# Abel limit, adiabatic switching and the Lippmann–Schwinger states

I take a particle of mass $m$ with free Hamiltonian $H_0$ and full Hamiltonian $H=H_0+V$, where $V$ is bounded, self-adjoint and independent of time. The free continuum states obey

$$H_0|k\rangle=E_k|k\rangle,\qquad E_k=\frac{\hbar^2k^2}{2m},\qquad \langle k|k'\rangle=\delta(k-k').$$

The label $k$ is the wave vector, or the wave number within one partial wave, and the momentum is $p=\hbar k$. I assume that $V|k\rangle$ is normalisable and depends continuously on $k$ in norm.

By a *packet* I mean a vector $\phi=\int dk\,\phi(k)|k\rangle$ whose amplitude $\phi(k)$ is smooth and vanishes outside a closed bounded set that excludes $k=0$. Packets are dense in the Hilbert space. A family of operators converges *strongly* if its action on each fixed vector converges in norm.

The resolvents are $G(z)=(z-H)^{-1}$ and $G_0(z)=(z-H_0)^{-1}$. For non-real $z$ their norms are at most $1/|\mathrm{Im}\,z|$. Throughout, $\epsilon>0$ is a rate and $\eta=\hbar\epsilon$ is the corresponding energy.

## Problem 1. The Møller operator

Let $W(t)=e^{iHt/\hbar}e^{-iH_0t/\hbar}$. Suppose that every packet satisfies Cook's condition

$$\int_{-\infty}^0\big\|Ve^{-iH_0t/\hbar}\phi\big\|\,dt<\infty. \tag{1}$$

Show that the strong limit $\Omega_+=\lim_{t\to-\infty}W(t)$ exists, and find which solution of the Schrödinger equation starts from $\Omega_+\phi$.

**Solution.** Differentiating on a packet, I get

$$\frac{d}{dt}W(t)\phi=\frac{i}{\hbar}\,e^{iHt/\hbar}\,V\,e^{-iH_0t/\hbar}\phi. \tag{2}$$

The factor $e^{iHt/\hbar}$ is unitary, so (1) makes the norm of this derivative integrable. Integration from $-\infty$ to $0$ with $W(0)=1$ gives

$$\Omega_+\phi=\phi-\frac{i}{\hbar}\int_{-\infty}^0 e^{iHt/\hbar}\,V\,e^{-iH_0t/\hbar}\phi\,dt. \tag{3}$$

For a general vector $\chi$ I choose a packet $\phi$ within a distance $d$ of it. Unitarity gives

$$\|[W(t)-W(t')]\chi\|\le 2d+\|[W(t)-W(t')]\phi\|.$$

Since $d$ is arbitrary, $W(t)\chi$ converges too. Each $W(t)$ preserves norms, and so does the limit: $\Omega_+$ is an isometry.

Finally,

$$\big\|e^{-iHt/\hbar}\Omega_+\phi-e^{-iH_0t/\hbar}\phi\big\|=\|\Omega_+\phi-W(t)\phi\|\to0\qquad(t\to-\infty).$$

Thus $\Omega_+\phi$ is the state at $t=0$ of the interacting motion that coincides with the free motion of $\phi$ in the remote past.

## Problem 2. The Abel limit

Define the weighted time average

$$\Omega^{\rm A}_\epsilon=\epsilon\int_{-\infty}^0e^{\epsilon t}\,e^{iHt/\hbar}e^{-iH_0t/\hbar}\,dt. \tag{4}$$

Show that $\Omega^{\rm A}_\epsilon\to\Omega_+$ strongly as $\epsilon\to0^+$ if the strong limit $\Omega_+$ exists. Decide whether the converse holds for an arbitrary pair of Hamiltonians, and write (4) in a form like (3).

**Solution.** The weight $\epsilon e^{\epsilon t}$ has integral 1. With $s=\epsilon t$ I therefore have

$$\|(\Omega^{\rm A}_\epsilon-\Omega_+)\phi\|\le\int_{-\infty}^0e^{s}\,\|[W(s/\epsilon)-\Omega_+]\phi\|\,ds.$$

At each $s<0$ the time $s/\epsilon$ goes to $-\infty$, so the integrand tends to zero. It is also bounded by the integrable function $2\|\phi\|e^s$. Dominated convergence gives, for every vector $\phi$,

$$\Omega_+\phi=\lim_{\epsilon\to0^+}\Omega^{\rm A}_\epsilon\phi. \tag{5}$$

The converse is false. On a one-dimensional Hilbert space I take $H_0=0$ and $H=\hbar\omega\neq0$. Then $W(t)=e^{i\omega t}$ has no limit, while its average $\epsilon/(\epsilon+i\omega)$ tends to zero. The existence of the strong limit is therefore a separate premise of (5), and condition (1) supplies it.

For the last part I write $\epsilon e^{\epsilon t}=d(e^{\epsilon t})/dt$, integrate (4) by parts on a packet and use (2):

$$\Omega^{\rm A}_\epsilon\phi=\phi-\frac{i}{\hbar}\int_{-\infty}^0e^{\epsilon t}\,e^{iHt/\hbar}\,V\,e^{-iH_0t/\hbar}\phi\,dt. \tag{6}$$

This is (3) with a damping factor in the integrand.

## Problem 3. From the time integral to the stationary states

Carry out the time integral in (6). Express the result through the resolvent in two ways, and derive the Lippmann–Schwinger equation.

**Solution.** On $|k\rangle$ the free evolution is the phase $e^{-iE_kt/\hbar}$. The damping factor makes the integrals over $k$ and $t$ absolutely convergent in norm, so I may exchange them. By the spectral theorem for $H$,

$$-\frac{i}{\hbar}\int_{-\infty}^0e^{\epsilon t}e^{i(H-E_k)t/\hbar}\,dt=\frac{-i}{\eta+i(H-E_k)}=G(E_k+i\eta). \tag{7}$$

The positive imaginary part of the argument comes from the damping at $t\to-\infty$. Equation (6) becomes

$$\Omega^{\rm A}_\epsilon\phi=\int dk\,\phi(k)\,|\psi^{\rm A}_{k\eta}\rangle,\qquad |\psi^{\rm A}_{k\eta}\rangle=|k\rangle+G(E_k+i\eta)V|k\rangle. \tag{8}$$

Next I apply $E_k-H+i\eta$. On the first term it gives $(i\eta-V)|k\rangle$ and on the second $V|k\rangle$, so that

$$(E_k-H+i\eta)|\psi^{\rm A}_{k\eta}\rangle=i\eta|k\rangle. \tag{9}$$

Because $H$ has no non-real eigenvalue, (9) has just one solution that differs from $|k\rangle$ by a normalisable vector. I denote it by $i\eta\,G(E_k+i\eta)|k\rangle$. The same expression follows from applying (4) directly to $|k\rangle$, since the time integral is then $i\eta$ times (7).

Combining this with (5), I obtain $\Omega_+\phi=\int dk\,\phi(k)|k,+\rangle$, where

$$\boxed{\;|k,+\rangle=\lim_{\eta\to0^+}\frac{i\eta}{E_k-H+i\eta}\,|k\rangle=|k\rangle+\frac{1}{E_k-H+i0}\,V|k\rangle\;} \tag{10}$$

The limit, and with it the symbol $+i0$, has this meaning: I integrate against a packet amplitude at finite $\eta$ and then take the limit in norm.

To bring in the free resolvent, I note that the scattered part $\chi=G(E_k+i\eta)V|k\rangle$ satisfies $(E_k-H_0+i\eta)\chi=V(|k\rangle+\chi)$. Hence

$$|\psi^{\rm A}_{k\eta}\rangle=|k\rangle+G_0(E_k+i\eta)\,V|\psi^{\rm A}_{k\eta}\rangle. \tag{11}$$

Its limit, with the last term understood in the same sense, is the Lippmann–Schwinger equation

$$|k,+\rangle=|k\rangle+G_0(E_k+i0)\,V|k,+\rangle.$$

## Problem 4. Adiabatic switching

Replace the Hamiltonian by $H_\epsilon(t)=H_0+e^{\epsilon t}V$ for $t\le0$, with unitary propagator $U_\epsilon(t,t')$. Show under condition (1) that

$$\Omega^{\rm S}_\epsilon=\lim_{t\to-\infty}U_\epsilon(0,t)\,e^{-iH_0t/\hbar}$$

exists and tends strongly to $\Omega_+$ as $\epsilon\to0^+$.

**Solution.** The propagator obeys $\partial_tU_\epsilon(0,t)=(i/\hbar)\,U_\epsilon(0,t)H_\epsilon(t)$. Repeating the steps of Problem 1, I find

$$\Omega^{\rm S}_\epsilon\phi=\phi-\frac{i}{\hbar}\int_{-\infty}^0e^{\epsilon t}\,U_\epsilon(0,t)\,V\,e^{-iH_0t/\hbar}\phi\,dt. \tag{12}$$

The norm of the integrand is at most $e^{\epsilon t}\|V\|\,\|\phi\|$, so the integral converges. As a strong limit of unitary operators, $\Omega^{\rm S}_\epsilon$ is an isometry.

Equation (12) differs from (6) in having $U_\epsilon(0,t)$ in place of $e^{iHt/\hbar}$. To compare the two I use

$$\frac{\partial}{\partial s}\Big[U_\epsilon(0,s)\,e^{iH(t-s)/\hbar}\Big]=\frac{i}{\hbar}\,(e^{\epsilon s}-1)\,U_\epsilon(0,s)\,V\,e^{iH(t-s)/\hbar}.$$

The bracket equals $U_\epsilon(0,t)$ at $s=t$ and $e^{iHt/\hbar}$ at $s=0$. With $1-e^{\epsilon s}\le\epsilon|s|$ for $s\le0$, integration gives

$$\big\|U_\epsilon(0,t)-e^{iHt/\hbar}\big\|\le\frac{\|V\|}{\hbar}\int_t^0(1-e^{\epsilon s})\,ds\le\frac{\epsilon\|V\|t^2}{2\hbar}.$$

At each fixed $t$ the integrand of (12) therefore tends to that of (3). For a packet its norm is bounded by $\|Ve^{-iH_0t/\hbar}\phi\|$, which is independent of $\epsilon$ and integrable by (1). Dominated convergence gives $\Omega^{\rm S}_\epsilon\phi\to\Omega_+\phi$. All these operators have norm 1, so the density argument of Problem 1 extends the convergence to every vector.

For bounded $V$ and under condition (1), adiabatic switching and the Abel average thus lead to the same operator $\Omega_+$ and to the same states (10).

## Problem 5. The two constructions at finite rate

Find the state $|\psi^{\rm S}_{k\eta}\rangle$ that grows out of $|k\rangle$ under switching, and compare it with $|\psi^{\rm A}_{k\eta}\rangle$ order by order in $V$.

**Solution.** Each factor of $V$ comes with a factor $e^{\epsilon t}$, so I try

$$|\Psi(t)\rangle=e^{-iE_kt/\hbar}\sum_{n=0}^\infty e^{n\epsilon t}\,|\psi^{(n)}\rangle,\qquad|\psi^{(0)}\rangle=|k\rangle.$$

On the $n$th term, $i\hbar\,\partial_t$ produces the factor $E_k+in\eta$. Matching powers of $e^{\epsilon t}$ in $i\hbar\,\partial_t\Psi=H_\epsilon(t)\Psi$ gives

$$|\psi^{(n)}\rangle=G_0(E_k+in\eta)\,V|\psi^{(n-1)}\rangle,\qquad|\psi^{\rm S}_{k\eta}\rangle=\sum_{n=0}^\infty|\psi^{(n)}\rangle. \tag{13}$$

The resolvent bound yields, for $n\ge1$,

$$\|\psi^{(n)}\|\le\frac{\|V\|^{n-1}\,\big\|V|k\rangle\big\|}{n!\,\eta^n}.$$

The series therefore converges for every $\eta>0$ and may be differentiated term by term. As $t\to-\infty$ the sum of the terms with $n\ge1$ vanishes in norm. A packet of these solutions then has the required free past, and $\Omega^{\rm S}_\epsilon\phi=\int dk\,\phi(k)|\psi^{\rm S}_{k\eta}\rangle$.

Iterating (11) gives the same first-order term as (13). The second-order terms are

$$\text{Abel:}\quad G_0(E_k+i\eta)\,V\,G_0(E_k+i\eta)\,V|k\rangle,$$

$$\text{switching:}\quad G_0(E_k+2i\eta)\,V\,G_0(E_k+i\eta)\,V|k\rangle.$$

The Abel state has $i\eta$ in every denominator, whereas the switched state has $i\eta,\,2i\eta,\,3i\eta,\dots$ in succession. The agreement proved in Problem 4 is an agreement of the limits.

## Problem 6. A separable model of electron–hydrogen scattering

Treat the hydrogen atom as a fixed centre that stays in its ground state, and keep the s wave in a single spin channel. The reduced radial functions vanish at $r=0$ and have the scalar product $\int_0^\infty dr\,u^*v$, with

$$H_0=-\frac{\hbar^2}{2m}\frac{d^2}{dr^2},\qquad\langle r|k\rangle=\sqrt{\frac2\pi}\,\sin kr,\qquad k>0.$$

Represent the whole electron–atom interaction by

$$V=-\lambda\,|g\rangle\langle g|,\qquad g(r)=\sqrt{2\beta}\,e^{-\beta r},\qquad\lambda=\frac{\hbar^2b^2}{2m},$$

where $\beta>0$ and $b>0$ are assumed parameters of the model. Verify the premises used so far, compute $G_0(z)|g\rangle$, and find the bound state.

**Solution.** The vector $g$ has norm 1, so $\|V\|=\lambda$. Its overlap with a free state is

$$\langle g|k\rangle=2\sqrt{\frac\beta\pi}\,\frac{k}{k^2+\beta^2},$$

so $V|k\rangle$ is normalisable and continuous in $k$. For a packet,

$$\big\|Ve^{-iH_0t/\hbar}\phi\big\|=\lambda\left|\int_0^\infty dk\,\langle g|k\rangle\,\phi(k)\,e^{-iE_kt/\hbar}\right|.$$

With $E_k$ as the integration variable, this is the Fourier transform of a smooth function that vanishes outside a closed bounded interval of positive energies. Two integrations by parts bound it by a constant times $1/t^2$. It is also at most $\lambda\|\phi\|$, so (1) holds.

I write $z=\hbar^2q^2/2m$ with $\mathrm{Im}\,q>0$. The function $w=G_0(z)g$ solves $w''+q^2w=(2m/\hbar^2)\,g$, vanishes at the origin and decays at infinity. For $q\ne i\beta$ these conditions give

$$\langle r|G_0(z)|g\rangle=\frac{2m}{\hbar^2}\,\sqrt{2\beta}\;\frac{e^{-\beta r}-e^{iqr}}{q^2+\beta^2}. \tag{14}$$

Projecting on $g$, I define

$$x(q)=-\lambda\langle g|G_0(z)|g\rangle=-\frac{2\beta b^2}{q^2+\beta^2}\left[\frac1{2\beta}-\frac1{\beta-iq}\right]=\frac{b^2}{(\beta-iq)^2}. \tag{15}$$

The last form holds at $q=i\beta$ too, by continuity.

A bound state of energy $E_B=-\hbar^2\kappa^2/2m$ obeys $u_B=-\lambda\,G_0(E_B)\,g\,\langle g|u_B\rangle$, which requires $x(i\kappa)=1$. There is thus one bound state if $b>\beta$, with

$$\kappa=b-\beta,\qquad u_B(r)\propto e^{-\kappa r}-e^{-\beta r}\quad(\kappa\ne\beta).$$

## Problem 7. The Abel state of the model and its limit

Solve (11) for the model and let $\eta\to0^+$. Extract the phase shift, and find the overlap of the scattering states with the bound state.

**Solution.** For $n=0,1,2,\dots$ I introduce

$$q_n=\sqrt{k^2+\frac{2im\,n\eta}{\hbar^2}},\qquad x_n=x(q_n),$$

taking the root with positive real part. Then $q_0=k$, and $\mathrm{Im}\,q_n>0$ for $n\ge1$.

Projecting (11) on $g$ gives $\langle g|\psi^{\rm A}_{k\eta}\rangle=\langle g|k\rangle+x_1\langle g|\psi^{\rm A}_{k\eta}\rangle$. The overlap is therefore multiplied by the factor

$$F^{\rm A}_\eta=\frac{\langle g|\psi^{\rm A}_{k\eta}\rangle}{\langle g|k\rangle}=\frac1{1-x_1}. \tag{16}$$

I insert this in (11) and use (14):

$$\psi^{\rm A}_{k\eta}(r)=\sqrt{\frac2\pi}\,\Big[\sin kr+C_\eta\,\big(e^{iq_1r}-e^{-\beta r}\big)\Big],\qquad C_\eta=\frac{2\beta b^2k\,F^{\rm A}_\eta}{(k^2+\beta^2)(q_1^2+\beta^2)}. \tag{17}$$

The wave $e^{iq_1r}$ is outgoing, and its amplitude decays over the length

$$\ell=\frac1{\mathrm{Im}\,q_1}=\frac{\hbar\,\mathrm{Re}\,q_1}{m\,\epsilon}.$$

As $\epsilon\to0$, the product $\ell\epsilon$ tends to the electron speed $\hbar k/m$. At fixed $\eta$ the scattered wave vanishes for $r\to\infty$, so to read off the phase shift I take $\eta\to0^+$ first.

For $k>0$,

$$\mathrm{Im}\,x_0=\frac{2\beta b^2k}{(k^2+\beta^2)^2}>0,$$

so $1-x_0\ne0$. Hence (17) converges uniformly for $k$ in the support of a packet and $r$ in a bounded interval. A packet of these functions also converges in norm to $\Omega_+\phi$, and the two limits must be the same function. With $F=1/(1-x_0)$ I obtain

$$\langle r|k,+\rangle=\sqrt{\frac2\pi}\,\Big[\sin kr+C_0\,\big(e^{ikr}-e^{-\beta r}\big)\Big],\qquad C_0=F\,\mathrm{Im}\,x_0. \tag{18}$$

The reciprocal amplitude is $1/C_0=(1-\mathrm{Re}\,x_0)/\mathrm{Im}\,x_0-i$. This has the form $\cot\delta-i$ with a real $\delta$, which I choose between $0$ and $\pi$. Thus $C_0=e^{i\delta}\sin\delta$ and $\delta=\arg F$. At large $r$ the bracket in (18) approaches $e^{i\delta}\sin(kr+\delta)$, which identifies $\delta$ as the phase shift. Written out,

$$k\cot\delta=\frac{(k^2+\beta^2)^2-b^2(\beta^2-k^2)}{2\beta b^2}=-\frac1{a_s}+\frac12r_ek^2+\frac{k^4}{2\beta b^2}. \tag{19}$$

For $b\ne\beta$ the scattering length and the effective range are

$$a_s=\frac{2b^2}{\beta(b^2-\beta^2)},\qquad r_e=\frac1\beta+\frac{2\beta}{b^2}. \tag{20}$$

For $b>\beta$ I project (9) on the bound state:

$$\langle u_B|\psi^{\rm A}_{k\eta}\rangle=\frac{i\eta}{E_k-E_B+i\eta}\,\langle u_B|k\rangle\to0.$$

The range of $\Omega_+$ is then orthogonal to $u_B$, so this isometry is not unitary.

## Problem 8. The switched state of the model

Sum (13) for the model. For $k^2>b^2-\beta^2$, show that it tends to (18) at each $k$ and $r$, and compare the two constructions to first order in $\eta$.

**Solution.** Projecting (13) on $g$ gives $\langle g|\psi^{(n)}\rangle=x_n\langle g|\psi^{(n-1)}\rangle$, so

$$F^{\rm S}_\eta=\frac{\langle g|\psi^{\rm S}_{k\eta}\rangle}{\langle g|k\rangle}=1+\sum_{n=1}^\infty x_1x_2\cdots x_n. \tag{21}$$

From (14), the terms of the radial function with $n\ge1$ are

$$\psi^{(n)}(r)=\sqrt{\frac2\pi}\;\frac{2\beta b^2k\;x_1\cdots x_{n-1}}{(k^2+\beta^2)(q_n^2+\beta^2)}\,\big(e^{iq_nr}-e^{-\beta r}\big),$$

where the empty product is 1. Since $|q_n|\ge k$ and $\mathrm{Im}\,q_n\ge0$,

$$|\beta-iq_n|^2=\beta^2+2\beta\,\mathrm{Im}\,q_n+|q_n|^2\ge\beta^2+k^2.$$

It follows that $|x_n|\le|x_0|=b^2/(\beta^2+k^2)$, which is below 1 in the stated range. Also $|q_n^2+\beta^2|\ge k^2+\beta^2$ and $|e^{iq_nr}|\le1$.

Both series are thus dominated by geometric series independent of $\eta$, and I may take the limit term by term. This gives $F^{\rm S}_\eta\to\sum_nx_0^n=F$, and the radial function tends to (18). For smaller $k$, the convergence on packets from Problem 4 still applies.

For the first-order terms I need

$$x'=\frac{dx_1}{d\eta}\bigg|_{\eta=0}=-\frac{2m}{\hbar^2}\,\frac{b^2}{k(\beta-ik)^3}.$$

The derivative of $x_j$ at $\eta=0$ is $jx'$, so that of $x_1\cdots x_n$ is $\tfrac12n(n+1)\,x_0^{n-1}x'$. The inequalities above give $|dx_j/d\eta|\le j|x'|$ for all $\eta\ge0$, which justifies differentiating (21) term by term. With $\sum_{n\ge1}\tfrac12n(n+1)x_0^{n-1}=(1-x_0)^{-3}$ I find

$$F^{\rm A}_\eta=F+\eta\,x'F^2+o(\eta),\qquad F^{\rm S}_\eta=F+\eta\,x'F^3+o(\eta). \tag{22}$$

Both deviations are linear in $\eta$, and the ratio of the switched deviation to the Abel deviation tends to $F$.

## Problem 9. Numbers for the electron–hydrogen model

Set $m$ equal to the electron mass and let $a_0$ be the Bohr radius. Take the assumed values $\beta a_0=$ 1.0 and $\kappa a_0=$ 0.2. Find the model's binding energy, scattering length and effective range, and the phase shift and cross section at $ka_0=$ 0.1, 0.4 and 2.0. At the last of these wave numbers, follow both constructions as $\eta$ decreases.

**Solution.** The assumed values give $ba_0=$ 1.20 and $\lambda=$ 19.6 eV. The model's negative ion is bound by $-E_B=$ 0.544 eV. Equation (20) gives $a_s=$ 6.55 $a_0$ and $r_e=$ 2.39 $a_0$.

I take $\delta$ from (19). The s-wave cross section in the model's spin channel is $\sigma_0=4\pi|C_0|^2/k^2=4\pi\sin^2\delta/k^2$.

| $ka_0$ | $E_k$ (eV) | $\delta$ (rad) | $\sigma_0/a_0^2$ |
|---|---|---|---|
| 0.1 | 0.136 | 2.52 | 421 |
| 0.4 | 2.18 | 1.45 | 77.5 |
| 2.0 | 54.4 | 0.194 | 0.117 |

The condition $k^2>b^2-\beta^2$ of Problem 8 means $E_k>$ 5.99 eV. The last row satisfies it, with $|x_0|=$ 0.288.

At that energy I evaluate (16) and (21), ending the sum at $n=8$. The omitted terms add up in modulus to at most $|x_1\cdots x_8|\,|x_0|/(1-|x_0|)$, which is at most about 1.2 × 10⁻⁵ for the three rates below.

| $\eta/E_k$ | $\ell/a_0$ | $\mathrm{Re}\,F^{\rm A}_\eta$ | $\mathrm{Im}\,F^{\rm A}_\eta$ | $\mathrm{Re}\,F^{\rm S}_\eta$ | $\mathrm{Im}\,F^{\rm S}_\eta$ |
|---|---|---|---|---|---|
| 0.5 | 2.06 | 0.899 | 0.178 | 0.899 | 0.191 |
| 0.1 | 10.0 | 0.837 | 0.170 | 0.833 | 0.172 |
| 0.03 | 33.3 | 0.826 | 0.164 | 0.824 | 0.164 |
| $\to0$ | $\infty$ | 0.821 | 0.161 | 0.821 | 0.161 |

The two factors differ at each finite rate, and each moves closer to $F$ from row to row. At $\eta/E_k=$ 0.03 I find $|F^{\rm A}_\eta-F|=$ 0.0054 and $|F^{\rm S}_\eta-F|=$ 0.0046. The second deviation divided by the first is 0.85, against the limiting value $|F|=$ 0.84 from (22).

To follow the approach to the limit described by (22), I plot both deviations against $\eta/E_k$ together with their first-order terms, at $ka_0=$ 2.0, $\beta a_0=$ 1.0 and $\kappa a_0=$ 0.2. Both vanish linearly as $\eta\to0$, with slopes in the ratio $|F|$, so at small rates the switched factor lies closer to $F$. At larger rates the curves leave their tangents and cross, and at $\eta/E_k=$ 0.5 the Abel factor is the closer one.

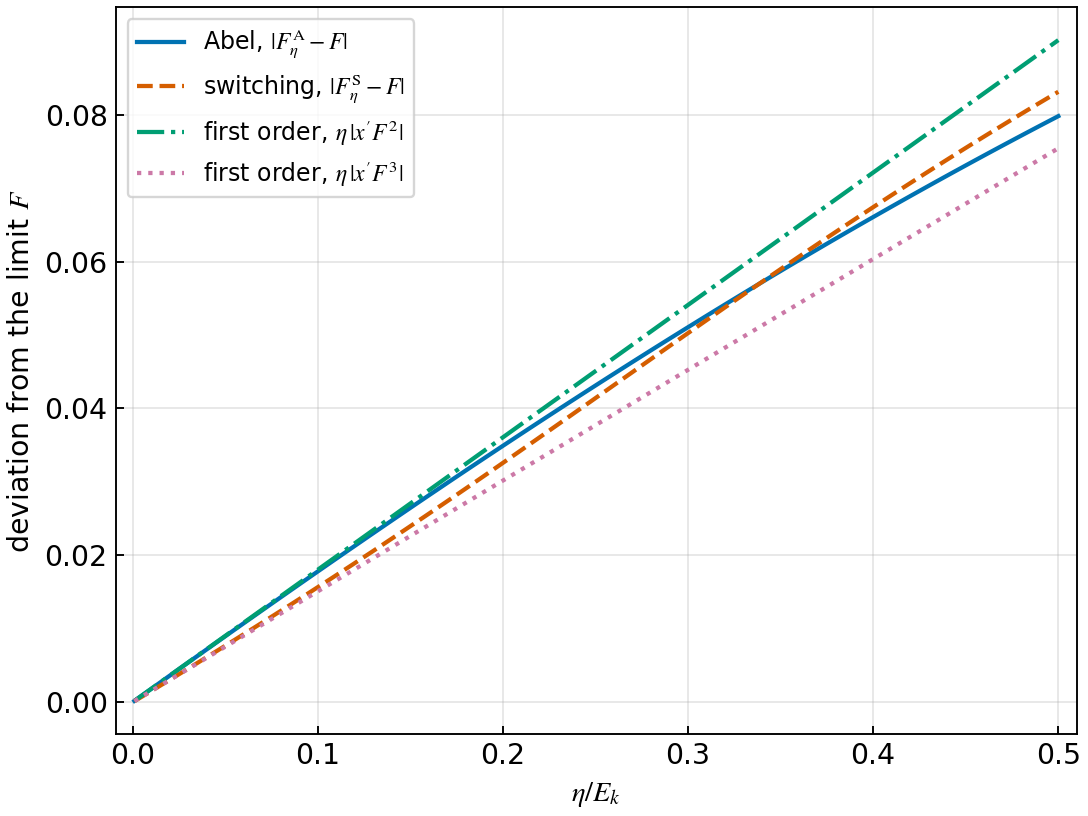

The common limit has $\arg F=$ 0.194 rad, which is the phase shift of the Lippmann–Schwinger state (18) at $E_k=$ 54.4 eV.